Top-to-bottom etch uniformity in a deep narrow slot

Problem

A blind slot of width w and depth H passes through a stack of alternating silicon oxide and silicon nitride layers and is filled with hot phosphoric acid. The nitride is recessed sideways from both walls by a first-order surface reaction, and the floor is inert. Derive the ratio of the etch rate at the bottom of the slot to the rate at the top, find the conditions under which the result holds, and evaluate it for a model stack.

Premises and conventions

P1. Geometry. The depth z runs from the mouth, z = 0, to the floor, z = H. The coordinate x is measured from the midplane, so the walls lie at x = ±a with a = w/2. Nothing varies along the length of the slot, and amounts are counted per unit of that length.

P2. Transport. The etchant is modelled by one dissolved reactant of molar concentration c. It moves by Fickian diffusion with a constant coefficient D in a liquid that is at rest and at uniform temperature. It does not react in the volume of the liquid, and the reaction products affect neither its transport nor the etch rate.

P3. Kinetics. A nitride face consumes the reactant at the molar flux kₛc, where c is the concentration at the face and the constant kₛ has the dimension of a velocity. The oxide and the floor consume none. Nitride makes up the fraction f of the wall area. The striped wall is represented by a uniform wall with the rate constant k = f kₛ. 

P4. Removal. Each mole of reactant consumed removes the volume Ω of nitride. A nitride face therefore recedes at the speed v = Ωkₛc.

P5. Mouth. The concentration in the plane z = 0 is held at c₀.

P6. Quasi-steady state. The concentration is calculated with ∂c/∂t = 0 and with the walls fixed at x = ±a, where the oxide edges stay. The pockets that open between the oxide layers are given no diffusion resistance along x and store no reactant. They carry no flux along z, so the cross-section for downward diffusion stays w.

P7. Thin slot. At each depth, the concentration at the wall is set equal to the mean concentration across the width.

Steps 1 to 5 derive the result and its consequences from these premises. Steps 6 to 8 treat in turn the variation across the width, the start-up, and the resistance and storage of the pockets, and find conditions that suffice for the result to hold. The cross-section for downward diffusion is held at w throughout.

Step 1. The boundary-value problem

By Fick's law the molar flux is −D∇c. Conservation of the reactant, with no reaction in the volume (P2), gives

∂c/∂t = D (∂²c/∂x² + ∂²c/∂z²).   (1)

At each wall, the flux arriving by diffusion equals the flux consumed (P3). The normal pointing out of the liquid is +x at the right wall and −x at the left wall, so

−D ∂c/∂x = kc at x = +a,   +D ∂c/∂x = kc at x = −a.   (2)

The mouth has a fixed concentration (P5), and no flux enters the inert floor (P3):

c = c₀ at z = 0,   ∂c/∂z = 0 at z = H.   (3)

These equations are unchanged under x → −x, so both walls have the same concentration, written c_w(z). By P4 the local etch rate is v(z) = Ωkₛc_w(z). The factor Ωkₛ is the same at every depth and cancels from the bottom-to-top rate ratio:

U = v(H)/v(0) = c_w(H)/c_w(0).   (4)

Step 2. Reduction to one dimension

Define the mean concentration c̄ = (1/w) ∫ c dx, with the integral taken from −a to +a. Integrate (1) over the same interval. The term with the x derivatives gives the difference of D ∂c/∂x between the two walls. By (2), D ∂c/∂x equals −kc_w at x = +a and +kc_w at x = −a, so the difference is −2kc_w. Hence

w ∂c̄/∂t = wD ∂²c̄/∂z² − 2kc_w.   (5)

The factor 2 counts the two walls, and the factor w is the cross-section through which the reactant diffuses downward. Equation (5) contains both c̄ and c_w. Premise P7 closes it by setting c_w = c̄:

∂c̄/∂t = D ∂²c̄/∂z² − κc̄,   κ = 2k/w.   (6)

The wall reaction thus acts as a first-order volume sink with the rate constant κ, which is k times the wall area per unit volume of liquid.

Now set the time derivative to zero (P6) and introduce ζ = z/H and θ = c̄/c₀. Since d²/dz² = (1/H²) d²/dζ², equation (6) and the width averages of (3) become

d²θ/dζ² = φ²θ,   θ = 1 at ζ = 0,   dθ/dζ = 0 at ζ = 1,   (7)

with the single parameter

φ = H (κ/D)^(1/2) = H [2k/(Dw)]^(1/2).   (8)

This is the Thiele modulus of the slot. It is dimensionless, because k/D and 1/w are both inverse lengths. Its square is the diffusion time H²/D divided by the reaction time 1/κ = w/(2k).

Step 3. The concentration profile

Equation (7) is linear and of second order. Its general solution can be written about the floor as

θ = A cosh[φ(1 − ζ)] + B sinh[φ(1 − ζ)].

The slope at ζ = 1 is −φB, so the floor condition requires B = 0. The mouth condition then reads A cosh φ = 1. Both constants are fixed, and the solution is unique:

c̄(z) = c₀ cosh[φ(1 − z/H)] / cosh φ.   (9)

The concentration is positive and decreases monotonically from the mouth to the floor.

Step 4. The rate ratio

By P4 and P7 the rate profile is v(z) = v₀ cosh[φ(1 − z/H)]/cosh φ, where v₀ = Ωkₛc₀ is the rate at the top. At z = H the numerator is cosh 0 = 1. Equation (4) therefore gives the required result:

U = v(H)/v(0) = 1/cosh φ,   φ = H [2k/(Dw)]^(1/2).   (10)

The rates do not change with time under P6. After an etch time t the recess depth is L(z) = v(z)t, so the ratio of the bottom recess to the top recess is also U.

The overall balance checks the factors. From (9), the reactant enters the mouth at the rate

−wD dc̄/dz at z = 0, that is, (wDc₀/H) φ tanh φ.

The two walls consume it at the rate

2k ∫ c̄ dz = 2kHc₀ (tanh φ)/φ,

where the integral runs from 0 to H. The first expression divided by the second is wDφ²/(2kH²), which equals 1 by (8). The same integral gives the depth-averaged etch rate as a fraction of the top rate:

η = (tanh φ)/φ.   (11)

Step 5. Consequences

(a) Limits. For small φ, the series cosh φ = 1 + φ²/2 + O(φ⁴) gives the first form below. For large φ, cosh φ approaches e^φ/2 and gives the second:

1 − U ≈ φ²/2 = kH²/(Dw) for φ ≪ 1,   U ≈ 2e^(−φ) for φ ≫ 1.   (12)

(b) Scaling. The geometry enters (10) through H²/w. If depth and width are both doubled, the aspect ratio H/w is unchanged, but φ² doubles and U falls. The concentration c₀ does not appear in (10). At fixed k and D, raising c₀ speeds up the etch by the same factor at every depth.

(c) A uniformity requirement. Let U be required to reach at least U*, with 0 < U* < 1. Since cosh φ increases with φ, the requirement is φ ≤ φ* with φ* = arcosh(1/U*). Squaring and using (8) gives

2kH²/(Dw) ≤ φ*².   (13)

This is an upper limit on H, a lower limit on w, or an upper limit on k, when the other quantities are held fixed. A top recess L₀ takes the time t = L₀/(Ωkₛc₀). Substituting k = f L₀/(Ωc₀t) in (13) turns the limit on k into a least etch time:

t ≥ 2f L₀H²/(Ωc₀Dwφ*²).   (14)

(d) Resistance above the mouth. Let P5 be replaced by a supply flux h(c_b − c₀) from a bath of concentration c_b, where h is a mass-transfer coefficient and c₀ is now unknown. Equation (9) still solves the problem inside the slot. Equating the supply flux to the entering flux (Dc₀/H) φ tanh φ gives

c₀ = c_b / [1 + (D/(hH)) φ tanh φ].

The outer resistance lowers all rates by a common factor and leaves U unchanged.

Step 6. The thin-slot condition

Drop P7 and solve the steady form of (1) with (2) and (3) in two dimensions. Put ξ = x/a. The product

cos(λξ) cosh[λ(H − z)/a]

is even in x, satisfies Laplace's equation and has zero slope at the floor. Inserting it in (2) gives (D/a) λ sin λ = k cos λ, or

λ tan λ = β,   β = ka/D = kw/(2D).   (15)

Here β is the Biot number of the half-width. Comparison with (8) shows that φ = β^(1/2) H/a. Equation (15) has one root λₙ in each interval nπ < λ < nπ + π/2, for n = 0, 1, 2, …

By the Sturm–Liouville theorem, the functions cos(λₙξ) are orthogonal and complete on 0 ≤ ξ ≤ 1. The mouth condition requires 1 = Σ Aₙ cos(λₙξ). The integral of cos(λₙξ) over this interval is (sin λₙ)/λₙ, and the integral of its square is (λₙ + sin λₙ cos λₙ)/(2λₙ). Their quotient is

Aₙ = 2 sin λₙ / (λₙ + sin λₙ cos λₙ),

and the solution is

c = c₀ Σ Aₙ cos(λₙξ) cosh[λₙ(H − z)/a] / cosh(λₙH/a).   (16)

At the wall, ξ = 1, each term carries the weight Bₙ = Aₙ cos λₙ. From (15), sin λₙ cos λₙ = βλₙ/(λₙ² + β²), so

Bₙ = 2β/(λₙ² + β² + β).   (17)

All the weights are positive. The eigenfunction expansion of a continuously differentiable function converges uniformly when the end conditions are of Neumann or Robin type, as they are here. The expansion of 1 therefore holds at ξ = 1, which gives Σ Bₙ = 1. By (4) the two-dimensional rate ratio is

U₂ = Σ Bₙ / cosh(λₙH/a).   (18)

Now let β tend to zero at fixed φ. For n ≥ 1 the roots exceed π, so these terms together are smaller than (1 − B₀)/cosh(πφ/β^(1/2)). This bound vanishes faster than any power of β.

For the term n = 0, expand (15) as λ₀² + λ₀⁴/3 + … = β and invert the series to obtain λ₀² = β − β²/3 + O(β³). Taking the square root and substituting in (17) gives

λ₀H/a = φ [1 − β/6 + O(β²)],   B₀ = 1 − β/3 + O(β²).

The derivative of 1/cosh φ is −tanh φ/cosh φ. Lowering the argument by βφ/6 therefore multiplies 1/cosh φ by 1 + (βφ/6) tanh φ, to first order. Multiplying by B₀ gives

U₂ = (1/cosh φ) [1 + (β/6)(φ tanh φ − 2) + O(β²)].   (19)

Equation (10) is thus the limit of the two-dimensional solution for β → 0 at fixed φ. The first correction is small when β and βφ are both small. Since φ = β^(1/2) H/a, a slot with H ≫ a can meet this condition and still have a value of φ of order one.

Step 7. The time needed to reach the steady profile

Keep the time derivative in (6). Let the slot contain reactant-free liquid at t = 0, and let the mouth be held at c₀ from then on. Write c∞(z) for the steady profile (9) and δ = c∞ − c̄ for the deficit. The deficit obeys (6), vanishes at the mouth, has zero slope at the floor and starts from δ = c∞. By the maximum principle for the diffusion equation, δ ≥ 0 at all later times.

The modes that satisfy these boundary conditions are sin(μₙz/H) with μₙ = (n + 1/2)π. Inserted in (6), each decays at the rate Dμₙ²/H² + κ = (D/H²)(μₙ² + φ²). The longest decay time belongs to n = 0:

τ = H² / [D(π²/4 + φ²)].   (20)

The recess depends on the time integral of the concentration, so define M(z) = ∫ δ dt, taken from 0 to ∞. Over this interval δ changes from c∞ to zero. Integrating (6) for δ over time therefore gives

D d²M/dz² − κM = −c∞,

with M = 0 at the mouth and dM/dz = 0 at the floor. To solve it, differentiate the steady equation D d²c∞/dz² − κc∞ = 0 with respect to κ:

D d²(∂c∞/∂κ)/dz² − κ ∂c∞/∂κ = c∞.

The function −∂c∞/∂κ thus obeys the equation for M. It also obeys the same boundary conditions, because the conditions on c∞ do not contain κ. By the uniqueness found in Step 3, M = −∂c∞/∂κ.

At the floor c∞ = c₀/cosh φ, and (8) gives dφ/dκ = H²/(2Dφ). Hence M(H) = c₀U t_L, with the lag time

t_L = (H²/(2D)) (tanh φ)/φ.   (21)

After a time t the top recess is Ωkₛc₀t. The bottom recess is Ωkₛ times the difference between c₀Ut and the deficit accumulated up to t. Since δ ≥ 0, that accumulated deficit lies between 0 and M(H). It follows that

U (1 − t_L/t) ≤ L(H)/L(0) ≤ U.   (22)

The start-up lowers the recess ratio by a fraction of at most t_L/t.

Step 8. The effect of the growing pockets

Return to the steady form of (6), and give the pockets a resistance. Treat a pocket of depth L as a straight channel with steady diffusion along it, from the concentration c̄ at its opening to c_f at the nitride face. The diffusion flux equals the reaction flux:

D(c̄ − c_f)/L = kₛc_f,   so that   c_f = c̄/(1 + kₛL/D).

The face now recedes at dL/dt = Ωkₛc̄/(1 + kₛL/D), and the wall constant k is replaced by k/(1 + kₛL/D). Integration from L = 0 gives

L + kₛL²/(2D) = Ωkₛ ∫ c̄ dt.

The left side increases with L, and c̄ ≤ c₀. No pocket is therefore deeper than the top one, whose depth is L₀. With

ε = kₛL₀/D,

the local wall constant lies between k/(1 + ε) and k at every depth.

By the comparison principle for the equation d²c̄/dz² = q(z)c̄ with q ≥ 0 and the boundary conditions (3), a larger q at every depth gives a lower concentration at every depth. The ratio c̄(H)/c₀ therefore lies between the values of (10) for the two extreme constants, which are 1/cosh φ and 1/cosh[φ/(1 + ε)^(1/2)]. The rate ratio is c̄(H)/c₀ multiplied by (1 + ε)/(1 + kₛL(H)/D), a factor between 1 and 1 + ε. Consequently

1/cosh φ ≤ v(H)/v(0) ≤ (1 + ε)/cosh[φ/(1 + ε)^(1/2)].   (23)

To first order in ε, the upper bound exceeds U by the fraction ε[1 + (φ/2) tanh φ].

The advancing face also opens new volume that fills with reactant. Per unit area of the face this takes up reactant at the rate c_f v, while the reaction consumes it at the rate v/Ω. The quotient is Ωc_f, which is at most Ωc₀.

Equation (10) therefore rests on P1 to P5 and on the premise, retained from P6, that the recess does not enlarge the cross-section w for downward diffusion. Under these premises, the sufficient conditions found in Steps 6 to 8 are: β and βφ small, ε and εφ small, t ≫ t_L, and Ωc₀ ≪ 1.

Step 9. Numerical illustration: nitride recess in hot phosphoric acid

The stack has 300 pairs of layers, each with 25 nm of nitride and 25 nm of oxide. Its height is H = 15 µm, and the nitride fraction is f = 0.50. The slot is w = 100 nm wide, and the top layer is to be recessed by L₀ = 30 nm.

The acid at the bath temperature is described by four assumed model parameters:

D = 5.0 × 10⁻¹⁰ m²/s,
kₛ = 100 nm/s,
c₀ = 100 mol/m³,
Ω = 10 cm³/mol.

All results below belong to this model and are not measured properties of the acid or of the nitride.

Rates and modulus. The wall constant is k = f kₛ = 50 nm/s. The top rate is v₀ = Ωkₛc₀ = 0.100 nm/s, so the etch lasts t = L₀/v₀ = 300 s. The diffusion time is H²/D = 0.450 s, and the reaction time is w/(2k) = 1 s. Equations (8) and (10) give

φ = 0.671,   U = 1/cosh φ = 0.811.

Profile. By (9), the recess at the end of the etch is:

z/H = 0:     L = 30.0 nm
z/H = 1/4:   L = 27.5 nm
z/H = 1/2:   L = 25.7 nm
z/H = 3/4:   L = 24.7 nm
z/H = 1:     L = 24.3 nm

By (11), η = 0.873, and the mean recess is 26.2 nm.

Check of the conditions of Steps 6 to 8, with the cross-section held at w. The Biot number is β = 5.0 × 10⁻⁶, and (19) gives a relative change in U of −1.3 × 10⁻⁶. The longest decay time is τ = 0.154 s and the lag time is t_L = 0.196 s, so by (22) the start-up lowers the recess ratio by a fraction of at most 6.5 × 10⁻⁴. The pocket parameter is ε = 6.0 × 10⁻⁶, and by (23) the pocket resistance raises the rate ratio by a fraction of at most 7.2 × 10⁻⁶. Each of these three fractions is smaller in magnitude than one hundredth of the nonuniformity 1 − U = 0.189. The reactant that fills the new pocket volume is a fraction of at most Ωc₀ = 0.0010 of that consumed.

Uniformity requirement. A target of U* = 0.95 requires φ ≤ φ* = 0.323, which this slot does not meet. By (13), any one of three changes meets it: widening the slot to at least 431 nm, reducing the stack height to at most 7.22 µm, or lowering kₛ to at most 23.2 nm/s. By (14), the last choice lengthens the etch to at least 1294 s for the same top recess.

The rate ratio falls as the stack grows taller, and it falls sooner in a narrower slot, as the plot of (10) against H shows for four widths at fixed k = 50 nm/s and D = 5.0 × 10⁻¹⁰ m²/s. The curve for the model slot, w = 100 nm, drops below the target U* = 0.95 at H = 7.22 µm and reaches U = 0.811 at the full height of 15 µm. The curve for w = 431 nm stays above the target up to that full height.

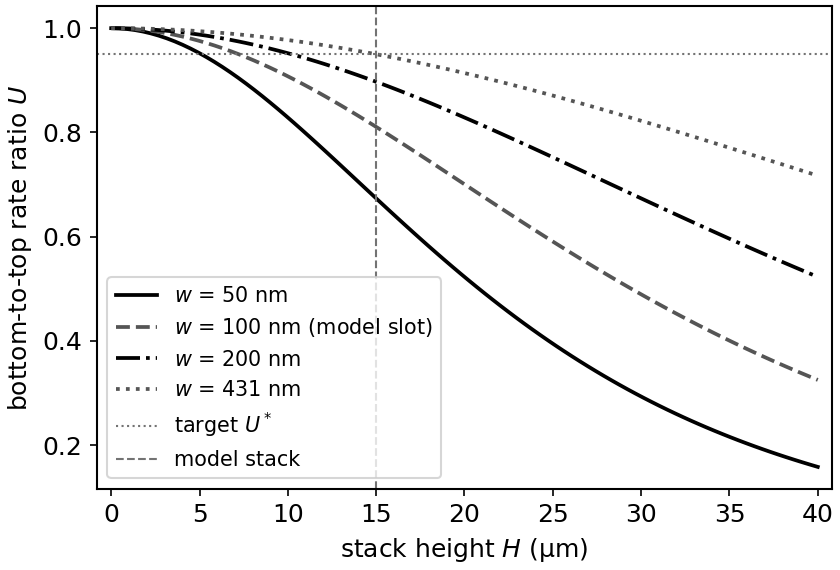

Answer. In the model slot, with the cross-section for downward diffusion held at w (P6), the bottom-to-top rate ratio is 0.811. When the top nitride layer has been recessed by 30 nm, the bottom layer has been recessed by 24.3 nm, which is 5.7 nm less.